\section{Maximum capillary reach of a curing underfill}

An underfill that cures while it flows has a finite reach. If its viscosity grows as $\eta_0 e^{t/\tau}$, the front in a gap of height $h$ stays behind
\begin{equation}
L_{\max}=\sqrt{\frac{h\,\gamma\cos\theta\,\tau}{3\,\eta_0}}
\label{eq:result}
\end{equation}
at every finite time. Here $\gamma$ is the surface tension of the resin, $\theta$ its contact angle, $\eta_0$ its viscosity at the start of flow and $\tau$ the time in which the viscosity grows by a factor $e$.

\subsection{Premises and conventions}

The die and the substrate are two parallel plates a distance $h$ apart, without bumps. The resin enters along one edge of the die, at $x=0$, and its straight front stands at $x=L(t)$. The coordinate $z$ runs across the gap from $-h/2$ to $h/2$. Flow starts at $t=0$ with $L(0)=0$. The derivation uses these premises:

\begin{enumerate}
\item The resin is an incompressible Newtonian liquid that does not slip at the plates. Inertia and gravity are left out.
\item All the resin, in the gap and in the reservoir, has the same temperature and the same cure history. The viscosity $\eta(t)$ therefore depends on time and not on position.
\item The surface tension $\gamma$ and the contact angle $\theta$ are constant. The angle is measured through the liquid, is the same on both plates, and satisfies $0<\theta<\pi/2$.
\item The reservoir does not run dry. Its pressure at $x=0$ equals the gas pressure $p_a$ ahead of the front.
\item The meniscus has the shape of a static one. For the viscous pressure drop it counts as a flat front at $x=L$, and the flow profile derived below holds along the whole length $L$, from the start of flow on.
\end{enumerate}

\subsection{Step 1: the driving pressure}

A static meniscus without gravity has constant curvature. Between parallel plates, with a straight front, its cross-section is thus a circular arc of some radius $R$. The liquid wets the plates, so the arc bulges towards the liquid and its centre lies on the gas side, at $x=x_c$ and $z=0$:
\begin{equation}
x_m(z)=x_c-\sqrt{R^2-z^2}.
\end{equation}
At the upper plate the surface must meet the wall at the angle $\theta$, which means $dx_m/dz=\cot\theta$ at $z=h/2$. Differentiating the arc gives
\begin{equation}
\frac{h/2}{\sqrt{R^2-h^2/4}}=\cot\theta
\quad\Longrightarrow\quad
R=\frac{h}{2\cos\theta}.
\end{equation}
By the Young--Laplace law, the pressure on the liquid side of this cylindrical surface is lower than $p_a$ by
\begin{equation}
\Delta p=\frac{\gamma}{R}=\frac{2\gamma\cos\theta}{h}.
\label{eq:dp}
\end{equation}

\subsection{Step 2: the viscous resistance}

The velocity $u$ points along $x$. Incompressibility then requires $\partial u/\partial x=0$, so $u$ depends on $z$ and $t$. Without inertia and gravity, the momentum balance reads
\begin{equation}
\frac{\partial p}{\partial x}=\eta(t)\,\frac{\partial^2 u}{\partial z^2},
\qquad
\frac{\partial p}{\partial z}=0.
\end{equation}
The left side of the first equation does not depend on $z$, and the right side does not depend on $x$. Both sides are therefore functions of time alone, and the pressure is linear in $x$. It falls from $p_a$ at the inlet to $p_a-\Delta p$ at the front, which gives $\partial p/\partial x=-\Delta p/L$. Integrating twice over $z$, with $u=0$ at $z=\pm h/2$, yields
\begin{equation}
u(z,t)=\frac{\Delta p}{2\,\eta(t)\,L}\left(\frac{h^2}{4}-z^2\right).
\end{equation}
The mean over the gap is
\begin{equation}
\bar u=\frac1h\int_{-h/2}^{h/2}u\,dz=\frac{h^2\,\Delta p}{12\,\eta(t)\,L}.
\label{eq:mean}
\end{equation}

\subsection{Step 3: the equation of the front}

Per unit width, the gap holds the liquid volume $hL$, and liquid enters at the rate $h\bar u$. Conservation of volume gives $dL/dt=\bar u$. Inserting \eqref{eq:dp} into \eqref{eq:mean} leads to
\begin{equation}
L\,\frac{dL}{dt}=\frac{h\,\gamma\cos\theta}{6\,\eta(t)}.
\label{eq:front}
\end{equation}
The left side equals $\tfrac12\,d(L^2)/dt$. Integration from $L(0)=0$ therefore gives, for any viscosity history,
\begin{equation}
L^2(t)=\frac{h\,\gamma\cos\theta}{3}\int_0^t\frac{dt'}{\eta(t')}.
\label{eq:fluidity}
\end{equation}
The square of the distance is proportional to the accumulated fluidity, the time integral of $1/\eta$. The reach is finite when this integral converges as $t\to\infty$.

\subsection{Step 4: exponential cure}

Now let $\eta(t)=\eta_0e^{t/\tau}$. The integral is elementary:
\begin{equation}
\int_0^t\frac{e^{-t'/\tau}}{\eta_0}\,dt'=\frac{\tau}{\eta_0}\left(1-e^{-t/\tau}\right).
\end{equation}
With $L_{\max}$ from \eqref{eq:result}, equation \eqref{eq:fluidity} becomes
\begin{equation}
L(t)=L_{\max}\sqrt{1-e^{-t/\tau}}.
\label{eq:Lt}
\end{equation}
The root grows with time, is smaller than 1 at every finite $t$, and tends to 1 as $t\to\infty$. The front thus approaches $L_{\max}$ without reaching it, which proves the result.

For constant viscosity, the limit $\tau\to\infty$ at fixed $t$, equation \eqref{eq:fluidity} gives $L^2=h\gamma\cos\theta\,t/(3\eta_0)$. Setting $t=\tau$ in this expression returns $L_{\max}^2$. The maximum reach is therefore the distance that a resin of constant viscosity $\eta_0$ would cover in the time $\tau$.

\subsection{Step 5: filling a die of length $D$}

Setting $L(t_f)=D$ in \eqref{eq:Lt} and solving for the fill time gives
\begin{equation}
t_f=-\tau\ln\!\left(1-\frac{D^2}{L_{\max}^2}\right),
\qquad D<L_{\max}.
\label{eq:tf}
\end{equation}
For $D\ge L_{\max}$ there is no finite fill time, and waiting longer does not complete the fill.

\subsection{Step 6: aged resin}

Suppose that storage in the syringe has multiplied the starting viscosity by a factor $s>1$ and left $\tau$, $\gamma$ and $\theta$ unchanged. Replacing $\eta_0$ by $s\eta_0$ in \eqref{eq:result} and \eqref{eq:Lt} gives
\begin{equation}
L_{\mathrm{aged}}(t)=\frac{L(t)}{\sqrt s},
\qquad
L_{\max,\mathrm{aged}}=\frac{L_{\max}}{\sqrt s}.
\label{eq:aged}
\end{equation}
At equal times, the aged front has covered the fraction $1/\sqrt s$ of the fresh front's distance.

Ageing can also be read as a shift of the cure clock, because
\begin{equation}
s\,\eta_0\,e^{t/\tau}=\eta_0\,e^{(t+\tau\ln s)/\tau}.
\end{equation}
The aged resin starts with the viscosity that fresh resin has after a time $\tau\ln s$ at the flow temperature. What it loses is the fluidity accumulated during that time:
\begin{equation}
L_{\mathrm{aged}}^2(t)=L^2(t+\tau\ln s)-L^2(\tau\ln s).
\end{equation}

The die can be filled in finite time if $D<L_{\max}/\sqrt s$. Solved for the ageing factor and for the gap, this condition reads
\begin{equation}
s<\frac{L_{\max}^2}{D^2},
\qquad
h>h_{\min}=\frac{3\,s\,\eta_0\,D^2}{\gamma\cos\theta\,\tau}.
\label{eq:limits}
\end{equation}

\subsection{Illustration: doubled starting viscosity under a long die}

Take a die of length $D=20$ mm, filled from one edge, and a syringe whose starting viscosity has doubled, so that $s=2$. The other data are assumed parameters of a model underfill: gap $h=50\ \mu$m, surface tension $\gamma=0.03$ N/m, contact angle $\theta=30^\circ$, fresh starting viscosity $\eta_0=0.1$ Pa\,s and cure time constant $\tau=150$ s.

\textbf{Fresh resin.} Equation \eqref{eq:result} gives $L_{\max}=25.5$ mm. This exceeds $D$, so the die fills, and \eqref{eq:tf} gives the fill time $t_f=144$ s.

\textbf{Aged resin.} Equation \eqref{eq:aged} gives $L_{\max,\mathrm{aged}}=18.0$ mm, which is less than $D$. When the fresh resin would have reached the far edge, the aged front stands at $D/\sqrt2=14.1$ mm. However long one waits, a strip at least 1.98 mm wide stays unfilled. On the cure clock, the doubling corresponds to a lost time $\tau\ln2=104$ s.

The plot below shows the front position against time for the fresh and the aged resin, with $h=50\ \mu$m, $\gamma=0.03$ N/m, $\theta=30^\circ$, $\eta_0=0.1$ Pa\,s and $\tau=150$ s held fixed. The fresh front crosses the far edge of the die at $t_f$, while the aged front levels off below it. Above $D$, the fresh curve describes the flow under a longer die.

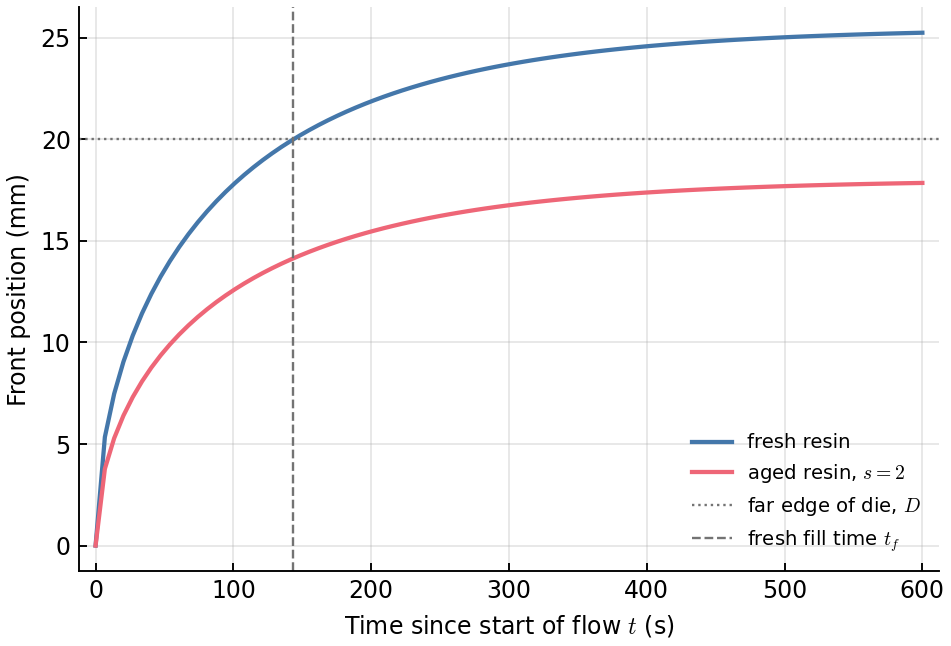

\textbf{Margins.} By \eqref{eq:limits}, this die and gap tolerate an ageing factor below 1.62, and the doubled viscosity exceeds that limit. To fill the die with the aged resin, the gap would have to be larger than $h_{\min}=61.6\ \mu$m, with all other parameters unchanged.